# Superlattice intensity and long-range order: limits and scaling

## 1. Premises and conventions

- Scattering is kinematic, that is, single and elastic, with amplitude $\Psi(\mathbf q)=\sum_j f_j\,e^{i\mathbf q\cdot\mathbf r_j}$. The atomic amplitudes $f_A$ and $f_B$ are real and independent of the atom's surroundings.
- The cell is cubic with edge $a$, held fixed when order or composition varies. Reflection $hkl$ lies at $\mathbf q=2\pi(h,k,l)/a$, and $q=4\pi\sin\theta/\lambda$ for Bragg angle $\theta$ and wavelength $\lambda$.
- Each site holds one atom, A or B. The overall fraction of B is $x$.
- A fraction $\nu$ of the sites forms sublattice $\beta$, the rest sublattice $\alpha$. The probabilities of finding B on them are $p_\beta$ and $p_\alpha$.
- Displacements are Gaussian and independent of one another and of the occupancies. Their variance per Cartesian component, $u^2$, is an assumed model parameter common to both species.
- The crystal is a single ordered domain, except in Section 8.

Define the long-range order parameter as $S=p_\beta-p_\alpha$. With $x=\nu p_\beta+(1-\nu)p_\alpha$,

$$p_\beta=x+(1-\nu)S,\qquad p_\alpha=x-\nu S. \tag{1}$$

The intensity averaged over configurations splits into two terms:

$$\langle|\Psi|^2\rangle=|\langle\Psi\rangle|^2+\langle|\Psi-\langle\Psi\rangle|^2\rangle. \tag{2}$$

The first comes from the periodic mean structure and gives the Bragg peaks. The second is diffuse. The Gaussian average over displacements multiplies $\langle\Psi\rangle$ by $e^{-q^2u^2/2}$; this factor is kept outside the structure factor $F$.

## 2. Structure factors

Put $\bar f=(1-x)f_A+xf_B$ and $\Delta f=f_B-f_A$. By (1) the mean site amplitudes are

$$f_\beta=\bar f+(1-\nu)S\,\Delta f,\qquad f_\alpha=\bar f-\nu S\,\Delta f .$$

**L1₂**, $\nu=1/4$. Put $\beta$ at the cell corner and $\alpha$ at the three face centres:

$$F=f_\beta+f_\alpha\left[(-1)^{h+k}+(-1)^{h+l}+(-1)^{k+l}\right].$$

The bracket is $3$ for indices all even or all odd (fundamental reflections) and $-1$ for mixed indices (superlattice reflections). Hence

$$F_f=4\bar f,\qquad F_s=S\,\Delta f. \tag{3}$$

At $x=1/4$, $F_f=3f_A+f_B$.

**B2**, $\nu=1/2$. Put $\beta$ at the corner and $\alpha$ at the body centre, so that $F=f_\beta+(-1)^{h+k+l}f_\alpha$. Even $h+k+l$ gives $F_f=2\bar f$, which is $f_A+f_B$ at $x=1/2$. Odd $h+k+l$ gives $F_s=S\,\Delta f$. Moving the origin to an $\alpha$ site turns this into $S(f_A-f_B)$ and leaves the intensity unchanged.

In both structures $F_f$ is independent of order and $F_s$ is linear in $S$. The Bragg intensities therefore obey $I_s/I_f\propto S^2$, with no higher powers of $S$. The ratio does not give the sign of $S$; take $S\ge0$.

## 3. Range of the order parameter

In (1), $p_\alpha\ge0$ requires $S\le x/\nu$, and $p_\beta\le1$ requires $S\le(1-x)/(1-\nu)$. So

$$S_{\max}=\min\left(\frac{x}{\nu},\ \frac{1-x}{1-\nu}\right). \tag{4}$$

- L1₂: $S_{\max}=4x$ for $x\le1/4$ and $4(1-x)/3$ for $x\ge1/4$.
- B2: $S_{\max}=1-2|x-1/2|$.

$S=1$ requires $x=\nu$. Below that composition there are too few B atoms to fill $\beta$. Above it the excess B must sit on $\alpha$.

## 4. The 100 to 200 ratio and its dimensionless groups

Take unpolarised X-rays, no monochromator, and a thick, flat, randomly oriented powder in symmetric reflection. Take the lines narrow compared with their distances from $\theta=0$ and $\theta=\pi/2$. The kinematic integrated intensity of a line of multiplicity $m$ is then

$$I=K\,m\,|F|^2e^{-q^2u^2}L,\qquad L=\frac{1+\cos^22\theta}{\sin^2\theta\,\cos\theta},$$

with $L$ the Lorentz–polarisation factor. The prefactor $K$ contains the flux, the absorption coefficient, the classical electron radius $r_e$ and $\lambda^3/a^6$. It is the same for all lines. Both 100 and 200 have $m=6$, so $K$ and $m$ cancel in their ratio.

**Model atom.** Give species $j$ the electron density $Z_j\,e^{-r/b}/(4\pi b^2r)$, with atomic number $Z_j$ and an assumed screening length $b$ common to both species. Its Fourier transform is

$$f_j(q)=\frac{Z_j}{1+q^2b^2}. \tag{5}$$

The amplitude ratio $\rho=f_B/f_A=Z_B/Z_A$ is then independent of $q$. Call $\varepsilon=\rho-1$ the contrast.

**Dimensional analysis.** The ratio $R=I_{100}/I_{200}$ depends on the pure numbers $S$, $x$, $\varepsilon$ and on four lengths $a$, $b$, $u$, $\lambda$. Four lengths form three independent groups:

$$y=\left(\frac{2\pi b}{a}\right)^2,\qquad w=\left(\frac{2\pi u}{a}\right)^2,\qquad t=\frac{\lambda}{2a}.$$

Scaling all four lengths together leaves $R$ unchanged. At 100, $q^2b^2=y$, $q^2u^2=w$ and $\sin\theta=t$. At 200 these become $4y$, $4w$ and $2t$. For L1₂, (3) and (5) give

$$R=S^2\,C(\varepsilon,x)\,\Phi(y)\,D(w)\,G(t), \tag{6}$$

$$C=\left[\frac{\varepsilon}{4(1+x\varepsilon)}\right]^2,\qquad \Phi=\left(\frac{1+4y}{1+y}\right)^2,\qquad D=e^{3w},\qquad G=\frac{L(t)}{L(2t)},$$

where $L$ is written as a function of $s=\sin\theta$:

$$L(s)=\frac{1+(1-2s^2)^2}{s^2\sqrt{1-s^2}}.$$

For B2, $F_f=2\bar f$ replaces $4\bar f$, so $R$ is four times larger at equal values of all six variables.

**Other probes.** For electrons in the first Born approximation, the Mott–Bethe formula gives an amplitude proportional to $(Z_j-f_j)/q^2$. With (5) this equals $b^2f_j$, so the model has the same $C\Phi$ as for X-rays. For nuclear scattering of neutrons by point nuclei, $\Phi=1$ and $\rho$ is the ratio of the coherent scattering lengths.

## 5. Limits of the four factors

### Contrast

For $|x\varepsilon|\ll1$, expand $(1+x\varepsilon)^{-2}$:

$$C=\frac{\varepsilon^2}{16}\left(1-2x\varepsilon+\dots\right).$$

The superlattice line vanishes quadratically with the contrast, whatever the order. To leading order, $R$ measures the product $S\varepsilon$.

For $x\varepsilon\gg1$, expand in $1/(x\varepsilon)$:

$$C=\frac{1}{16x^2}\left(1-\frac{2}{x\varepsilon}+\dots\right).$$

At $x=1/4$ the plateau is $C=1$. The A atoms then drop out, and at $S=1$ the B atoms form a simple cubic lattice.

The two leading forms cross at $\varepsilon=1/x$. For $x=1/4$ this is $\rho=5$, where $C=1/4$.

At $x=1/4$ one can also write $C=[(\rho-1)/(\rho+3)]^2$, which shows two more limits:

- Weakly scattering B, $\rho\to0$: $C=\frac19\left(1-\frac83\rho+\dots\right)$.
- Amplitudes of opposite sign, $\rho\to-3$: the fundamental vanishes and $C$ diverges as $16/(\rho+3)^2$.

### Atomic size

Write $\sqrt\Phi=4-3/(1+y)$. It rises monotonically with $y$, because the form factor falls further at 200 than at 100. The limits are

$$\Phi=1+6y+\dots\quad(y\ll1),\qquad \Phi=16\left(1-\frac{3}{2y}+\dots\right)\quad(y\gg1).$$

Small $y$ is the point-atom limit. At large $y$ both reflections lie on the $q^{-2}$ tail of (5), where doubling $q$ divides the intensity by 16. Define the crossover by the geometric mean of the plateaus, $\Phi=4$. It lies at $y=1/2$.

### Displacements

For $w\ll1$, $D=1+3w+\dots$. For large $w$ the growth stays exponential and has no plateau. The exponent reaches 1 at $w=1/3$, or $u/a=1/(2\pi\sqrt3)$.

Displacements weaken both lines, the 200 line more. At fixed $S$ they raise $R$, so omitting $D$ overestimates $S$.

### Wavelength

The 200 line exists for $t<1/2$, that is, $\lambda<a$. For small $s$, $L=(2/s^2)\left(1-\frac32s^2+\dots\right)$. Dividing the values at $s=t$ and $s=2t$ gives

$$G=4\left(1+\tfrac92t^2+\dots\right)\qquad(t\ll1).$$

Near backscattering use $c=\cos\theta_{200}=\sqrt{1-4t^2}$ as the small variable. Then

$$L(2t)=\frac2c\left(1-c^2+\dots\right),\qquad L(t)=\frac{10}{\sqrt3}\left(1+\tfrac{37}{30}c^2+\dots\right),$$

$$G=\frac{5c}{\sqrt3}\left(1+\tfrac{67}{30}c^2+\dots\right)\qquad(c\ll1).$$

So $G$ first rises from 4 and finally falls to zero as a square root. The maximum separates the two regimes. Numerically it lies at $t$ = 0.294, where $G$ = 5.21.

## 6. Composition

Take L1₂ with $\rho>0$, $\rho\ne1$, and the greatest order allowed by (4). Call the resulting ratio $R_{\max}(x)$. Composition enters through

$$S_{\max}^2C=\left(\frac{x\varepsilon}{1+x\varepsilon}\right)^2\quad\left(x\le\tfrac14\right),\qquad S_{\max}^2C=\left(\frac{(1-x)\,\varepsilon}{3(1+x\varepsilon)}\right)^2\quad\left(x\ge\tfrac14\right).$$

The first branch rises with $x$ and the second falls. The largest ratio is therefore $R_1=R_{\max}(1/4)$.

**Dilute ends.** With $x'=1-x$,

$$S_{\max}^2C=x^2\varepsilon^2\left(1-2x\varepsilon+\dots\right)\qquad(x\to0),$$

$$S_{\max}^2C=\left(\frac{x'\varepsilon}{3\rho}\right)^2\left(1+\frac{2x'\varepsilon}{\rho}+\dots\right)\qquad(x'\to0).$$

At either end the ratio vanishes as the square of the minority fraction.

**Near stoichiometry.** Put $\delta=x-1/4$ and $\gamma=4\varepsilon/(4+\varepsilon)$. Since $1+x\varepsilon=(1+\varepsilon/4)(1+\gamma\delta)$,

$$\frac{R_{\max}}{R_1}=\frac{S_{\max}^2}{(1+\gamma\delta)^2}=\begin{cases}1-(8-2\gamma)|\delta|+\dots,&\delta<0,\\ 1-\left(\frac83+2\gamma\right)\delta+\dots,&\delta>0.\end{cases} \tag{7}$$

The maximum is a cusp: the loss is of first order in $|\delta|$. The terms $8$ and $8/3$ come from the bound on $S$. The terms in $\gamma$ come from the change of the fundamental.

The two slopes are equal in magnitude at $\gamma=4/3$, or $\rho=3$. For $\rho<3$ the A-rich side is the steeper one; for $\rho>3$ the B-rich side is.

## 7. Small order: the diffuse floor

Take an L1₂ single crystal of $N=n^3$ cells with $u=0$. Let the sites be occupied independently, so that $x$ is fixed on average. Measure intensities in units of $\Delta f^2$ and reciprocal volumes in units of $(2\pi/a)^3$.

A site with occupancy $p$ contributes $p(1-p)$ to the second term of (2). By (1) the sum over one cell is

$$p_\beta(1-p_\beta)+3p_\alpha(1-p_\alpha)=4x(1-x)-\tfrac34S^2 .$$

At $x=1/4$ the crystal therefore gives a uniform diffuse intensity $\frac34N(1-S^2)$.

The Bragg term at a superlattice point has height $N^2S^2$. Along each axis its profile is $\sin^2(n\pi\xi)/\sin^2(\pi\xi)$, where $\xi$ is the offset in that index. This profile integrates to $n$ over one period, so for large $n$ the peak has integrated weight $NS^2$.

**Sum rule.** A primitive cell of the reciprocal lattice of the parent fcc structure has volume 4 and contains three superlattice points. Their weight plus the diffuse weight is

$$3NS^2+4\cdot\tfrac34N(1-S^2)=3N .$$

What the superlattice peaks lose on disordering reappears as diffuse scattering.

**Apparent order.** Integrate over a window of volume $v$ that contains one whole superlattice peak, and subtract no background. Reading the result as $NS_{\rm app}^2$ gives

$$S_{\rm app}^2=S^2+\tfrac34v\,(1-S^2). \tag{8}$$

The two terms are equal at

$$S_\times=\sqrt{\frac{3v}{4+3v}}. \tag{9}$$

Expanding the square root of (8) on either side,

$$S_{\rm app}=S\left[1+\frac{3v(1-S^2)}{8S^2}+\dots\right]\qquad(S\gg S_\times),$$

$$S_{\rm app}=\frac{\sqrt{3v}}{2}\left[1+\frac{(4-3v)S^2}{6v}+\dots\right]\qquad(S\ll S_\times).$$

Above the crossover the signal follows the $S^2$ law. Below it the signal tends to a floor set by the window.

The mean peak height is $N^2S^2+\frac34N(1-S^2)$. Divided by $N^2$, it is (8) with $v$ replaced by $1/N$. For peak heights the crossover is thus $S_\times=\sqrt{3/(4N+3)}$, which scales as $n^{-3/2}$ for large $n$.

## 8. Antiphase domains

Keep the single crystal and the units of Section 7, and drop the uniform diffuse term. Divide the crystal into layers of thickness $a$ normal to [001]. In each layer let $\beta$ be either the site $(0,0,0)$ or the site $(\frac12,\frac12,0)$. Now $S$ is the order within a layer.

At $(1,0,\xi)$ these two sites together give $\pm S\,\Delta f$, and the two sites at half height cancel. At $(2,0,\xi)$ both choices give the same amplitude, so the fundamental is unaffected.

Let the sign flip independently from one layer to the next with an assumed probability $\eta\le1/2$. The mean domain thickness is $a/\eta$. Signs $j$ layers apart have correlation $g^{|j|}$, with $g=1-2\eta$. For a long stack the intensity per layer is proportional to $S^2P(\xi)$, where two geometric series give

$$P(\xi)=\sum_{j=-\infty}^{\infty}g^{|j|}e^{2\pi ij\xi}=\frac{1-g^2}{1-2g\cos2\pi\xi+g^2}.$$

The height is $P(0)=(1-\eta)/\eta$. The integral over one period is the $j=0$ term, which is 1. These boundaries thus change the height and width of the peak and conserve its integrated intensity.

A window $|\xi|\le\xi_0<1/2$ collects the fraction

$$W=\frac2\pi\arctan\zeta,\qquad \zeta=\frac{1-\eta}{\eta}\tan\pi\xi_0 . \tag{10}$$

Domain size and window enter through the single group $\zeta$.

- Thick domains, $\zeta\gg1$: $W=1-2/(\pi\zeta)+\dots$
- Thin domains, $\zeta\ll1$: $W=(2\zeta/\pi)\left(1-\zeta^2/3+\dots\right)$.
- Crossover, $\zeta=1$: $W=1/2$. For small $\eta$ and $\xi_0$ this is a domain thickness $a/(\pi\xi_0)$.

The order inferred from the window is $S\sqrt W$. Truncation lowers the apparent order, whereas the unsubtracted background of (8) raises it.

## 9. Crystal thickness

The length $r_e$ cancels in (6), but it sets the scale of the single-scattering premise. In the first Born approximation, a sheet of $\sigma$ electrons per unit area reflects an amplitude of modulus $4\pi r_e\sigma/q$, for polarisation normal to the scattering plane.

In a perfect slab of thickness $T$, set for symmetric $h00$ reflection, the cells add in phase. The effective areal density is $\sigma=|F|e^{-q^2u^2/2}\,T/a^3$. With $q=2\pi h/a$ the reflected amplitude is $T/\Lambda$, where

$$\Lambda_{h00}=\frac{h\,a^2\,e^{q^2u^2/2}}{2r_e|F|}. \tag{11}$$

A reflected amplitude cannot exceed 1, so the kinematic result cannot hold for $T>\Lambda$. Take $T\ll\Lambda$ for both lines as the premise of (6).

$\Lambda_{200}$ is independent of order, while $\Lambda_{100}\propto1/S$:

$$\frac{\Lambda_{100}}{\Lambda_{200}}=\frac{1}{2S\sqrt{C\Phi D}} .$$

The fundamental sets the stricter limit when $S^2C\Phi D<1/4$.

## 10. Numbers for Cu₃Au

Take A = Cu and B = Au, with $Z_A$ = 29, $Z_B$ = 79 and $x=1/4$. The L1₂ lattice constant is $a$ = 3.75 Å (compiled value, Nepal 2019, temperature not stated). The wavelength is $\lambda$ = 1.54 Å. Assume $b$ = 0.17 Å and $u$ = 0.1 Å. The results below are those of the model atom (5) with these assumed parameters.

| Group | Value | Crossover | Factor | Full formula | Two-term small form |
|---|---|---|---|---|---|
| $\varepsilon$ | 1.72 | 4 | $C$ | 0.0907 | 0.0256 |
| $y$ | 0.0811 | 1/2 | $\Phi$ | 1.50 | 1.49 |
| $w$ | 0.0281 | 1/3 | $D$ | 1.09 | 1.08 |
| $t$ | 0.205 | 0.294 | $G$ | 4.76 | 4.76 |

All four groups lie below their crossovers. The two-term forms of $\Phi$, $D$ and $G$ agree with the full formulas within 2 percent. That of $C$ gives less than half the full value, so the contrast must be kept unexpanded.

**Ratio.** At $S=1$, $F_{100}$ = 46.2 and $F_{200}$ = 125 electrons. Equation (6) becomes $R=R_1S^2$ with $R_1$ = 0.705. Half order, $S=1/2$, gives $R$ = 0.176.

**Inversion.** A made-up reading $R$ = 0.45 gives $S=\sqrt{R/R_1}$ = 0.799. By (1), the Au occupancies are then $p_\beta$ = 0.849 and $p_\alpha$ = 0.0503. Omitting the product $\Phi DG$ = 7.77 would give $S$ = 2.23, which violates (4).

**Sensitivity.** Differentiate the logarithm of (6) at fixed $R$:

$$\frac{\partial\ln S}{\partial\ln\rho}=-\frac{\rho}{\varepsilon(1+x\varepsilon)},\qquad \frac{\partial\ln S}{\partial\ln b}=-\frac{6y}{(1+y)(1+4y)},\qquad \frac{\partial\ln S}{\partial\ln u}=-3w .$$

The values are −1.10, −0.340 and −0.0842. For equal relative errors, the amplitude ratio affects $S$ most and the displacement least.

**Off stoichiometry.** Here $\rho$ = 2.72 and $\gamma$ = 1.20. The slopes in (7) have magnitudes 5.59 on the Cu-rich side and 5.08 on the Au-rich side. The Cu-rich side is steeper, as $\rho<3$ requires.

A nearly symmetric cusp at $x=1/4$ marks the maximum of $R_{\max}/R_1$, plotted against the Au fraction at fixed $\rho$ = 2.72. The bound on order alone, $S_{\max}^2$, would make the cusp three times as steep on the Cu-rich side as on the Au-rich side, but the growth of the fundamental with $x$ almost evens out the two slopes. The linear form of (7) follows the full result near the cusp and falls below it farther out.

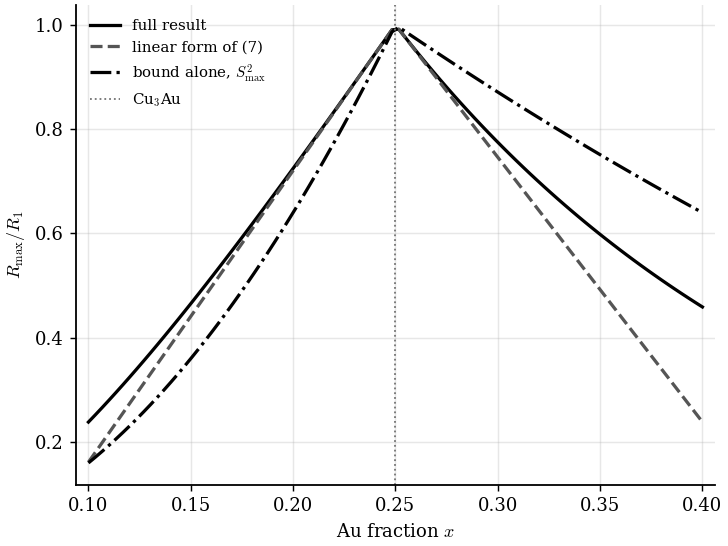

| $x$ | $S_{\max}$ | $R_{\max}$ | $R_{\max}/R_1$ | Linear form of (7) |
|---|---|---|---|---|
| 0.22 | 0.880 | 0.588 | 0.834 | 0.832 |
| 1/4 | 1 | 0.705 | 1 | 1 |
| 0.28 | 0.960 | 0.605 | 0.858 | 0.848 |

**Diffuse floor.** A cubic window of half-width $\xi_0$ = 0.05 has $v=(2\xi_0)^3$, and (9) gives $S_\times$ = 0.0274. For the peak height of a cube with $n$ = 20, of edge 7.50 nm, the crossover is $S_\times$ = 0.00968.

**Domains.** An assumed $\eta$ = 0.02 means a mean domain thickness of 18.8 nm. With the same $\xi_0$, (10) gives $\zeta$ = 7.76 and $W$ = 0.918. The inferred order is 0.958 times the order within a domain.

**Thickness.** Equation (11) gives $\Lambda_{200}$ = 421 nm and, at $S=1$, $\Lambda_{100}$ = 547 nm. Since $C\Phi D$ = 0.148 is below $1/4$, the 200 reflection sets the thickness limit at every degree of order.